# How many terms for *W* to within 0.0005?

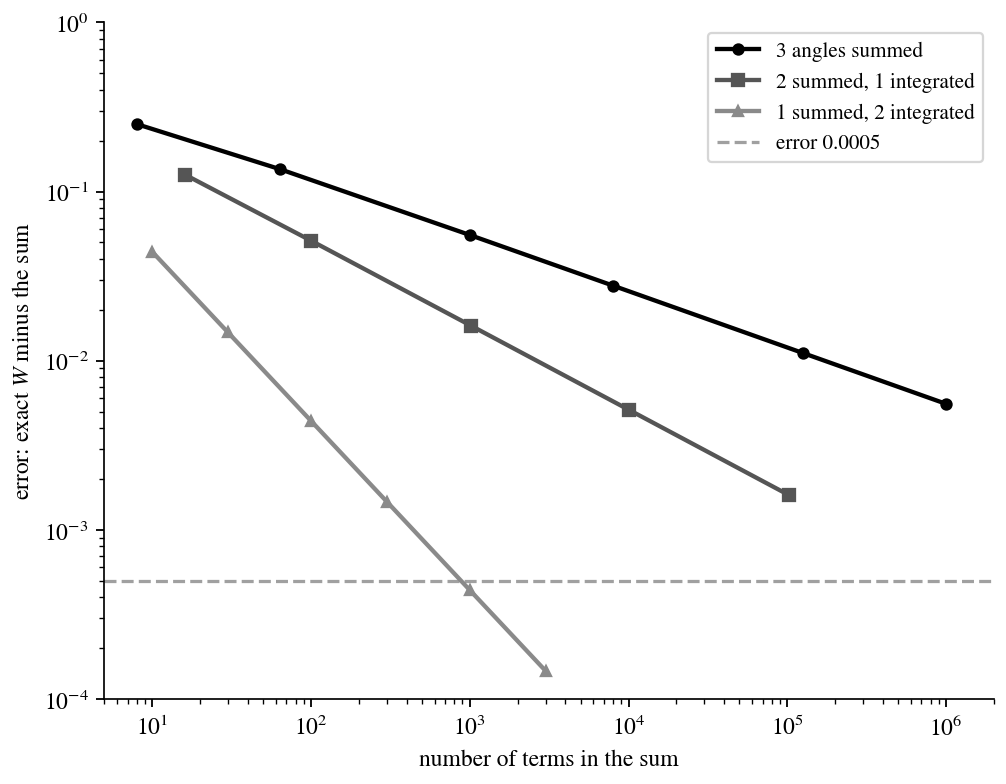

Hello Nomvula,

Use the version with one angle summed and two integrated. For the number of terms, take the first triangle below the dashed line. The other two curves never get down to that line in the range drawn.

The quantity is the average of $1/(1-\cos x\cos y\cos z)$ over all three angles from 0 to $\pi$. It is called $W$, and it sets the ordering temperature of a body-centred cubic magnet of classical spins in the random-phase approximation. The figure compares midpoint sums with the exact value.

## Why the slopes differ

Compare the black point at $10^3$ terms, the dark grey one at $10^2$ and the light grey one at $10^1$. All three have ten grid points per angle, and they sit at nearly the same height. Integrating an angle exactly hardly improves the accuracy at a given grid spacing $h$. What it saves is terms.

The reason is the point where the integrand diverges. With three angles left, it grows as $1/q^2$ at distance $q$ from that point. A cell of volume $h^3$ there contributes an error of order $h^3/h^2=h$. Integrating one angle softens the divergence to $1/q$, but the cell is now an area, and $h^2/h=h$ again. With one angle left the divergence is only logarithmic, and the midpoint error is still proportional to $h$.

With $d$ angles summed, the number of terms $n$ grows as $1/h^d$, so

$$\text{error}\propto n^{-1/d}.$$

To make the error $f$ times smaller, you need $f^d$ times as many terms. From the last black point, the dashed line is a factor of about 11 further down. That means $11^3\approx1300$ times as many terms, or about $1.3\times10^9$. The light grey curve does the same job with about a millionth of that, though each of its terms costs more, since it contains an elliptic integral.

## Using it on your own lattice

The rule carries over to the simple cubic lattice, where the divergence has the same form. There, a plain three-angle sum with $100^3$ terms falls short of the exact value by 0.0042. Reaching 0.0005 takes a factor of 8.4 in error, hence $8.4^3\approx590$ times as many terms, about $6\times10^8$. So there too, do two of the integrals analytically before you start summing.

If you later want one more decimal place, multiply the number of terms by 10 with one angle summed, by 100 with two, and by 1000 with three.

Best wishes,
Henrik